\section{Inferring the van der Waals adhesion of two flat silicon wafers from pressure readings}

\subsection{Readings and unknowns}

Two bare silicon wafers face each other in vacuum. They are modelled as rigid, parallel, smooth half-spaces of uniform atomic density. At contact a cutoff gap $D_0$ separates their surfaces, and opening them by a displacement $s$ makes the gap $D=D_0+s$. The table lists the attractive pressure $p$ due to dispersion forces. The readings are made for this exercise and rounded to three figures.

\begin{center}
\begin{tabular}{cc}
$s$ (nm) & $p$ (MPa)\\ \hline
0.1 & 379\\
0.2 & 155\\
0.4 & 47.2\\
0.6 & 19.5
\end{tabular}
\end{center}

The pressures have independent errors of zero mean and relative standard deviation $r=$ 2\,\%. The displacements are first taken as free of error. The unknowns are the Hamaker constant $A$ and the gap $D_0$; from them follow the contact pressure and the work of adhesion $W$ per unit area of interface.

\subsection{Pressure and work from pairwise summation}

Let two atoms at distance $r_{12}$ in opposite wafers have the energy $-C/r_{12}^6$, with $C>0$, and let these energies add. The energy is zero at infinite separation. An atom at height $z$ above a half-space of atomic density $n_2$ then has the energy
\begin{equation}
U(z)=-Cn_2\int_z^\infty d\zeta\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+\zeta^2)^3}
=-Cn_2\int_z^\infty\frac{\pi\,d\zeta}{2\zeta^4}
=-\frac{\pi Cn_2}{6z^3}.
\end{equation}
Summation over the atoms of the other half-space, of density $n_1$, gives the energy per area
\begin{equation}
u(D)=n_1\int_D^\infty U(z)\,dz=-\frac{A}{12\pi D^2},
\qquad A=\pi^2Cn_1n_2 .
\end{equation}
With attraction counted as positive, the pressure is
\begin{equation}
p(D)=\frac{du}{dD}=\frac{A}{6\pi D^3}.
\end{equation}
The work of adhesion is the work per area needed to separate the wafers from $D_0$ to infinity:
\begin{equation}
W=\int_{D_0}^{\infty}p\,dD=\frac{A}{12\pi D_0^2}.
\end{equation}

\subsection{Reduction to a straight line}

With the reference pressure $p_*=$ 1 MPa, define $y=(p/p_*)^{-1/3}$. The pressure law becomes
\begin{equation}
y=a+bs,\qquad b=\left(\frac{6\pi p_*}{A}\right)^{1/3},\qquad a=bD_0 .
\end{equation}
Hence slope and intercept determine both unknowns, the work, and the pressure at contact:
\begin{equation}
A=\frac{6\pi p_*}{b^3},\qquad D_0=\frac ab,\qquad
W=\frac{p_*}{2a^2b},\qquad p(D_0)=\frac{p_*}{a^3}.
\end{equation}

A small pressure error $\delta p_i$ changes $y_i$ by $\delta y_i=-y_i\,\delta p_i/(3p_i)$. The standard deviation of $y_i$ is therefore $\sigma_i=ry_i/3$. Weights proportional to $1/\sigma_i^2$ are $w_i=1/y_i^2$, and the fit minimises
\begin{equation}
Q=\sum_i w_i(y_i-a-bs_i)^2 .
\end{equation}
Let $S_k=\sum_i w_is_i^k$, $T_k=\sum_i w_iy_is_i^k$ and $\Delta=S_0S_2-S_1^2$. Setting the derivatives of $Q$ with respect to $a$ and $b$ to zero, with the weights fixed, gives $S_0a+S_1b=T_0$ and $S_1a+S_2b=T_1$, so that
\begin{equation}
a=\frac{S_2T_0-S_1T_1}{\Delta},\qquad
b=\frac{S_0T_1-S_1T_0}{\Delta}.
\end{equation}
The readings yield $a=$ 0.0921 and $b=$ 0.465 nm$^{-1}$.

\subsection{Propagation of the pressure errors}

The weights contain the readings, but a change $\delta w_i$ enters the two linear equations multiplied by the residual $y_i-a-bs_i$. If the model holds, this residual is itself of first order in the errors. To first order the weights can thus be held fixed, and
\begin{equation}
\delta a=\sum_i\frac{w_i(S_2-S_1s_i)}{\Delta}\,\delta y_i,\qquad
\delta b=\sum_i\frac{w_i(S_0s_i-S_1)}{\Delta}\,\delta y_i .
\end{equation}
Squaring, multiplying and averaging with $\sigma_i^2=r^2/(9w_i)$ gives
\begin{equation}
\sigma_a^2=\frac{r^2}{9}\frac{S_2}{\Delta},\qquad
\sigma_b^2=\frac{r^2}{9}\frac{S_0}{\Delta},\qquad
\mathrm{cov}(a,b)=-\frac{r^2}{9}\frac{S_1}{\Delta}.
\end{equation}
Define the relative quantities $V_{aa}=\sigma_a^2/a^2$, $V_{bb}=\sigma_b^2/b^2$ and $V_{ab}=\mathrm{cov}(a,b)/(ab)$. The differentials
\begin{equation}
\frac{\delta A}{A}=-3\frac{\delta b}{b},\qquad
\frac{\delta D_0}{D_0}=\frac{\delta a}{a}-\frac{\delta b}{b},\qquad
\frac{\delta W}{W}=-2\frac{\delta a}{a}-\frac{\delta b}{b}
\end{equation}
then lead to
\begin{align}
(\sigma_A/A)^2&=9V_{bb},\\
(\sigma_{D_0}/D_0)^2&=V_{aa}+V_{bb}-2V_{ab},\\
(\sigma_W/W)^2&=4V_{aa}+V_{bb}+4V_{ab}.
\end{align}
For the contact pressure, $\delta p(D_0)/p(D_0)=-3\,\delta a/a$, so its relative standard deviation is $3\sqrt{V_{aa}}$.

\subsection{Inferred values}

The results, with one standard deviation from the pressure errors, are as follows.

\begin{center}
\begin{tabular}{lccc}
Quantity & Value & Standard deviation & Relative (\%)\\ \hline
$A$ (eV) & 1.171 & 0.034 & 2.9\\
$D_0$ (nm) & 0.1980 & 0.0041 & 2.1\\
$W$ (J\,m$^{-2}$) & 0.1269 & 0.0022 & 1.8\\
$p(D_0)$ (GPa) & 1.282 & 0.047 & 3.7
\end{tabular}
\end{center}

A contact gap of 0.2 nm lies within one standard deviation of the inferred $D_0$.

The fit is tested by $\chi^2=9Q/r^2=$ 1.53. Four readings and two fitted parameters give it an expectation of 2 to first order in the errors. The value lies below this expectation, so the scatter about the line gives no reason to reject the model.

The fitted line crosses $y=0$ at $s=-D_0$, so the distance from this crossing to contact at $s=0$ is the inferred gap of 0.198 nm. The figure shows this line and the four readings, converted to $y$ with $p_*=$ 1 MPa, against the displacement $s$. The readings lie close to the line, which is an extrapolation below $s=$ 0.1 nm.

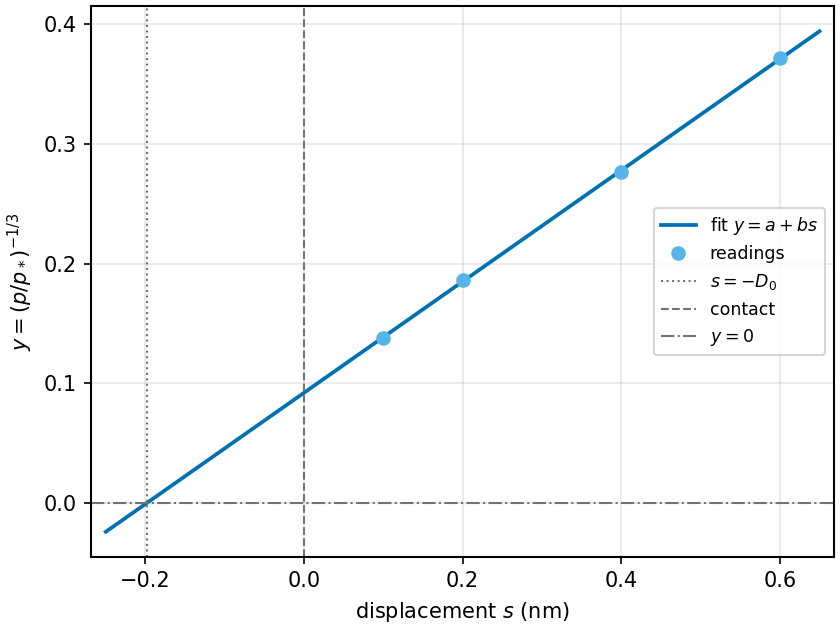

Since $S_1$, $a$ and $b$ are positive, $V_{ab}$ is negative. It raises the error of $D_0$ and lowers that of $W$. The errors of $A$ and $D_0$ have the relative covariance $3(V_{bb}-V_{ab})>0$: a fit that places the surfaces too far apart tends to compensate with too large a Hamaker constant. Treating these two errors as independent would give $W$ a relative standard deviation of 5.1\,\%, instead of the correct 1.8\,\%.

To obtain the pair coefficient, take an assumed atomic density $n_1=n_2=n=$ 50 nm$^{-3}$. Then
\begin{equation}
C=\frac{A}{\pi^2n^2},
\end{equation}
which gives $C=$ 47.5 eV\,\AA$^6$ for the model. At fixed $n$ its relative error equals that of $A$.

\subsection{Errors common to all readings}

If every pressure is multiplied by the same factor $1+\epsilon$, all $y_i$ are multiplied by $(1+\epsilon)^{-1/3}$, and so are $a$ and $b$. Their ratio $D_0$ stays unchanged, while $A$ and $W$ are multiplied by $1+\epsilon$.

An error in the zero of displacement acts differently. Let the true displacements be $s_i+\delta$. The line $y=a+bs=(a-b\delta)+b(s+\delta)$ keeps its slope, so $A$ is unchanged, whereas the true contact gap is $D_0-\delta$. For $\delta<D_0$ the corrected work $W'$ is
\begin{equation}
\frac{W'}{W}=\left(1-\frac{\delta}{D_0}\right)^{-2}.
\end{equation}
An assumed zero error $\delta=$ 0.01 nm raises the work by 11\,\%, more than its standard deviation from the pressure errors. For this zero error, the position of contact therefore limits the inferred work of adhesion more strongly than the scatter of the pressures does.